\section*{Notation and premises}

I count gas species in molecules per volume and fluxes in molecules (or tungsten atoms) per area and time, positive towards the wafer. The overall reaction is
\begin{equation}
2\,\mathrm{WF_6}+3\,\mathrm{SiH_4}\rightarrow 2\,\mathrm{W}+3\,\mathrm{SiF_4}+6\,\mathrm{H_2}. \label{rxn}
\end{equation}
The subscripts W and S stand for $\mathrm{WF_6}$ and $\mathrm{SiH_4}$. A stagnant gas layer of thickness $d$ lies between the wafer at $z=0$ and the mixed gas at $z=d$. The concentrations at the outer edge are $c_W$ and $c_S$, those at the wafer are $s_W$ and $s_S$, and $\rho=c_S/c_W$ is the reactant ratio at the outer edge. My premises are a steady state, uniform temperature and pressure in the layer, constant diffusivities $D_W$ and $D_S$, no reaction in the gas, and reaction (\ref{rxn}) as the sole reaction at the surface. Until Problem 4 both reactants are so dilute in the carrier that I drop the net flow of gas through the layer.

\section*{Problem 1. Two ceilings on the tungsten flux}

How much tungsten can each reactant supply through the layer?

\textbf{Solution.} Fick's law gives the flux of species $i$ towards the wafer as $N_i=D_i\,dc_i/dz$. With no gas reaction and a steady state, $N_i$ does not depend on $z$. The profile is therefore a straight line, and
\begin{equation}
N_i=\frac{D_i\,(c_i-s_i)}{d}. \label{fick}
\end{equation}
By reaction (\ref{rxn}), each deposited tungsten atom uses one $\mathrm{WF_6}$ and $3/2$ $\mathrm{SiH_4}$. The tungsten flux $J$ thus obeys two equations at once:
\begin{equation}
J=N_W=\tfrac{2}{3}N_S. \label{stoich}
\end{equation}
A concentration cannot be negative. Setting $s_W=0$ or $s_S=0$ in (\ref{fick}) gives the largest flux that the respective reactant can support:
\begin{equation}
J_W=\frac{D_Wc_W}{d},\qquad J_S=\frac{2D_Sc_S}{3d}. \label{ceil}
\end{equation}
I can then write the surface concentrations as
\begin{equation}
s_W=c_W\left(1-\frac{J}{J_W}\right),\qquad s_S=c_S\left(1-\frac{J}{J_S}\right). \label{surf}
\end{equation}
Hence $J\le J_W$ and $J\le J_S$. Transport alone gives these bounds. The surface reaction has to decide where below them $J$ lies.

\section*{Problem 2. A fast surface reaction selects the lower ceiling}

I take a model rate law $J=k\,s_Ws_S$ at the surface. What is $J$, and what happens as $k$ grows without bound?

\textbf{Solution.} Let $K=k\,c_Wc_S$. This is the tungsten flux that the surface would deliver if both reactants kept their outer-edge concentrations down to the wafer. With (\ref{surf}),
\begin{equation}
J=K\left(1-\frac{J}{J_W}\right)\left(1-\frac{J}{J_S}\right). \label{kin}
\end{equation}
Multiplying by $J_WJ_S/K$ and collecting terms, I get
\begin{equation}
J^2-\Sigma J+J_WJ_S=0,\qquad \Sigma=J_W+J_S+\frac{J_WJ_S}{K}. \label{quad}
\end{equation}
The left side is positive at $J=0$. At $J=J_W$ and at $J=J_S$ it equals $-JJ_WJ_S/K$, which is negative. One root therefore lies below both ceilings and the other above both. The bounds of Problem 1 pick the smaller one:
\begin{equation}
J=\frac{\Sigma-\sqrt{\Sigma^2-4J_WJ_S}}{2}. \label{root}
\end{equation}
As $K\to\infty$, $\Sigma\to J_W+J_S$ and the square root tends to $|J_W-J_S|$. So
\begin{equation}
J\rightarrow\frac{J_W+J_S-|J_W-J_S|}{2}=\min(J_W,J_S). \label{min}
\end{equation}

I also want to know how this limit is reached. Let $J_<$ be the lower and $J_>$ the higher ceiling. When they differ, (\ref{kin}) gives to leading order in $1/K$
\begin{equation}
1-\frac{J}{J_<}\simeq\frac{J_</K}{1-J_</J_>}. \label{off}
\end{equation}
When both ceilings equal $J_0$, (\ref{kin}) becomes $(1-J/J_0)^2=J/K$, and to leading order
\begin{equation}
1-\frac{J}{J_0}\simeq\sqrt{\frac{J_0}{K}}. \label{on}
\end{equation}
The shortfall fades as $1/K$ away from equal ceilings and as $K^{-1/2}$ at equal ceilings. A finite surface rate thus rounds the corner of the minimum.

\section*{Problem 3. The switch}

At which ratio $\rho$ does the limiting reactant change, and what remains of the other reactant at the wafer?

\textbf{Solution.} From (\ref{ceil}) and (\ref{min}), diffusion control means
\begin{equation}
J=\frac{1}{d}\min\left(D_Wc_W,\ \tfrac{2}{3}D_Sc_S\right). \label{main}
\end{equation}
The two arguments are equal when $D_Wc_W=\tfrac23D_Sc_S$, that is, at
\begin{equation}
\rho^*=\frac{3}{2}\,\frac{D_W}{D_S}. \label{switch}
\end{equation}
Dividing the ceilings gives $J_S/J_W=\rho/\rho^*$, so (\ref{main}) has the compact form
\begin{equation}
\frac{J}{J_W}=\min\left(1,\frac{\rho}{\rho^*}\right). \label{compact}
\end{equation}
For $\rho<\rho^*$ silane limits. Its surface concentration is zero, and by (\ref{surf}) the wafer sees
\begin{equation}
s_W=c_W\left(1-\frac{\rho}{\rho^*}\right). \label{left}
\end{equation}
For $\rho>\rho^*$ the roles change: $s_W=0$ and $s_S=c_S(1-\rho^*/\rho)$.

The ratio $3/2$ of the reaction equation is a different threshold. It says which reactant would run out first in a closed vessel. The two thresholds coincide if $D_W=D_S$. If $D_S>D_W$, then $\rho^*<3/2$, and there is a window
\begin{equation}
\rho^*<\rho<\tfrac32 \label{window}
\end{equation}
in which the gas holds too little silane to use up its $\mathrm{WF_6}$, yet $\mathrm{WF_6}$ limits the growth, because silane crosses the layer faster.

\section*{Problem 4. What the dilute premise drops}

Reaction (\ref{rxn}) releases more gas molecules than it consumes. How does the resulting flow change the ceilings and the switch?

\textbf{Solution.} Per tungsten atom, $1+3/2$ molecules arrive and $3/2+3$ leave. The carrier has no net flux, since the wafer neither takes it up nor releases it. The total gas flux towards the wafer is
\begin{equation}
N_{\mathrm{tot}}=J\left(1+\tfrac32-\tfrac32-3\right)=-2J. \label{stefan}
\end{equation}
The minus sign means a flow away from the wafer. Let $n$ be the total gas density and $x_i$ the mole fraction of species $i$. I keep a constant effective diffusivity for each reactant, now taken relative to the molar-average flow:
\begin{equation}
N_i=D_in\frac{dx_i}{dz}+x_iN_{\mathrm{tot}}.
\end{equation}
For silane $N_S=3J/2$, hence $D_Sn\,dx/dz=J(3/2+2x)$. I separate the variables and integrate from zero at the wafer to $x_S$ at the outer edge:
\begin{equation}
\frac{Jd}{D_Sn}=\int_0^{x_S}\frac{dx}{3/2+2x}=\frac12\ln\left(1+\frac{4x_S}{3}\right). \label{sint}
\end{equation}
The same steps for $\mathrm{WF_6}$, with $N_W=J$, give $D_Wn\,dx/dz=J(1+2x)$. The two ceilings become
\begin{equation}
J_S'=\frac{D_Sn}{2d}\ln\left(1+\frac{4x_S}{3}\right),\qquad
J_W'=\frac{D_Wn}{2d}\ln(1+2x_W). \label{ceil2}
\end{equation}
With $c_i=nx_i$, their expansions are
\begin{equation}
J_S'=J_S\left(1-\tfrac23x_S+\dots\right),\qquad J_W'=J_W\left(1-x_W+\dots\right).
\end{equation}
The leading terms are the ceilings of Problem 1, and the outward flow lowers both. Equating the two expressions in (\ref{ceil2}), with $x_S=\rho x_W$ and $\delta=D_W/D_S$, I find the shifted switch
\begin{equation}
\rho'=\frac{3}{4x_W}\left[(1+2x_W)^{\delta}-1\right]=\rho^*\left[1-(1-\delta)x_W+\dots\right]. \label{shift}
\end{equation}
It returns to (\ref{switch}) as $x_W\to0$.

\section*{Problem 5. A diffusivity ratio for an argon carrier}

I need $D_W/D_S$ to place the switch. What does a hard-sphere gas give?

\textbf{Solution.} In the dilute limit each reactant diffuses by collisions with the carrier. The first Chapman--Enskog approximation for hard spheres is
\begin{equation}
D_i=\frac{3}{8n\sigma_i^2}\sqrt{\frac{k_BT}{2\pi\mu_i}},\qquad
\sigma_i=\frac{a_i+a_A}{2},\qquad \mu_i=\frac{m_im_A}{m_i+m_A}, \label{ce}
\end{equation}
where $a$ is a sphere diameter, $m$ a molecular mass, and the subscript $A$ denotes argon. In the ratio the density and the temperature cancel:
\begin{equation}
\frac{D_W}{D_S}=\left(\frac{\sigma_S}{\sigma_W}\right)^2\sqrt{\frac{\mu_S}{\mu_W}}. \label{dratio}
\end{equation}
The masses are 297.83 amu for $\mathrm{WF_6}$, 32.12 amu for $\mathrm{SiH_4}$ and 39.95 amu for argon. For the diameters I assume 0.52 nm, 0.41 nm and 0.34 nm in the same order. The mass factor in (\ref{dratio}) is 0.711 and the size factor is 0.761, so
\[
\frac{D_W}{D_S}=\text{0.541},\qquad \rho^*=\text{0.811}.
\]
These values belong to the model with its assumed diameters. Since $D_W<D_S$ here, the window (\ref{window}) is open.

\section*{Problem 6. Does the switch move along the reactor?}

The gas loses reactants as it passes over the wafers. I take a well-mixed core at uniform temperature and pressure, with a volume flow that the dilute reactants leave unchanged. The inlet ratio is $\rho_0$. How does $\rho$ evolve?

\textbf{Solution.} Let $X$ be the fraction of the inlet $\mathrm{WF_6}$ that has been consumed. Whichever reactant limits, consumption follows (\ref{rxn}), with $3/2$ silane molecules per $\mathrm{WF_6}$. Therefore
\begin{equation}
\rho(X)=\frac{\rho_0-\tfrac32X}{1-X},\qquad
\frac{d\rho}{dX}=\frac{\rho_0-\tfrac32}{(1-X)^2}. \label{drift}
\end{equation}
For $\rho_0<3/2$ the ratio falls downstream. Silane is then exhausted at
\begin{equation}
X_{\max}=\tfrac23\rho_0. \label{xmax}
\end{equation}
A feed inside the window (\ref{window}) starts limited by $\mathrm{WF_6}$ and reaches the switch when $\rho(X)=\rho^*$, at
\begin{equation}
X^*=\frac{\rho_0-\rho^*}{\tfrac32-\rho^*}. \label{xstar}
\end{equation}
Beyond this point silane limits. For an inlet ratio of 1, the model of Problem 5 gives $X^*=$ 0.274. A feed with $\rho_0<\rho^*$ starts limited by silane and, since $\rho$ falls, remains so.

\section*{Problem 7. The silane-lean feed}

The feed has a $\mathrm{SiH_4}$ to $\mathrm{WF_6}$ ratio of 0.4. The gas is at 600 K and 100 Pa, with a $\mathrm{WF_6}$ mole fraction of 0.01 in argon. I assume a layer thickness of 1 cm and a film with 6 × 10²² tungsten atoms per cm$^3$. Which reactant limits at the inlet, how fast does the film grow, and what happens downstream?

\textbf{Solution.} At the inlet the outer edge of the layer has the feed composition, so $\rho=$ 0.4. This lies below $\rho^*=$ 0.811, and silane limits.

I check how far this verdict leans on the assumed diameters. By (\ref{switch}), silane limits as long as
\begin{equation}
\frac{D_S}{D_W}<\frac{3}{2\rho},
\end{equation}
and the right side is 3.75. The model has $D_S/D_W=$ 1.85. The diameters could therefore change the diffusivity ratio by a factor of up to 2.03 before the limiting reactant changed.

For the absolute rate I use the ideal-gas density $n=p/(k_BT)$ in (\ref{ce}), with $c_W=nx_W$ and $c_S=\rho nx_W$. The results are:

\begin{center}
\begin{tabular}{lll}
Quantity & $\mathrm{WF_6}$ & $\mathrm{SiH_4}$\\
\hline
Diffusivity (cm$^2$/s) & 252 & 466\\
Tungsten ceiling (cm$^{-2}$\,s$^{-1}$) & 3.04 × 10¹⁶ & 1.50 × 10¹⁶\\
Growth rate at ceiling (nm/s) & 5.07 & 2.50
\end{tabular}
\end{center}

The growth rate is the tungsten flux divided by the atomic density of the film. By (\ref{main}) the lower ceiling counts, and the film grows at 2.50 nm/s. From (\ref{compact}), this is the fraction $\rho/\rho^*=$ 0.493 of what the $\mathrm{WF_6}$ supply could support. Using the ratio $3/2$ as the threshold would have given 0.267 for this fraction, because that choice sets $D_W=D_S$.

The wafer sees the unused $\mathrm{WF_6}$. By (\ref{left}), its surface concentration is 50.7\% of the outer-edge value, while that of silane is zero in the fast-surface limit.

Two premises can now be checked with numbers. First, the surface must be fast. Inserting $J=\tfrac{99}{100}J_S$ in (\ref{kin}) and solving for $K$, I find that the flux comes within one percent of its ceiling when
\begin{equation}
\frac{K}{J_S}\ge\frac{99}{1-\tfrac{99}{100}\,\rho/\rho^*},
\end{equation}
whose right side is 193. Second, the reactants must be dilute. The outward flow in (\ref{ceil2}) lowers the silane ceiling by 0.27\%, and (\ref{shift}) moves the switch from 0.8111 to 0.8074. The feed stays on the silane-limited side.

The levers follow from (\ref{main}). At fixed $\mathrm{SiH_4}$ concentration, more $\mathrm{WF_6}$ leaves the growth rate unchanged. At fixed $\mathrm{WF_6}$ concentration, more silane raises it in proportion, up to a factor $\rho^*/\rho=$ 2.03. There the switch is reached, and $\mathrm{WF_6}$ takes over as the limiting reactant.

The growth rate is plotted against $\rho$ at a fixed $\mathrm{WF_6}$ mole fraction of 0.01, with the gas at 600 K and 100 Pa and the layer thickness and film density assumed above. In the fast-surface limit it rises in proportion to $\rho$ and levels off at $\rho^*=$ 0.811, well below the reaction ratio $3/2$. The other two curves hold $K/J_S$ at 100 and 10, which means a fixed $k$ for each, and show how a finite surface rate rounds the corner.

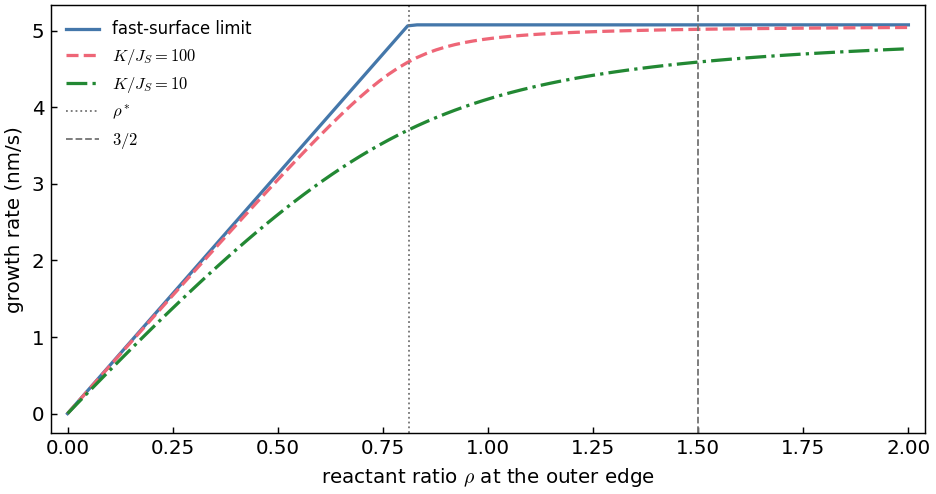

Downstream, (\ref{drift}) makes the gas leaner still in silane, so no switch occurs along the reactor. By (\ref{xmax}), the deposit can take up at most 26.7\% of the $\mathrm{WF_6}$ fed. This last bound contains no diffusivity and follows from the feed ratio and the reaction equation.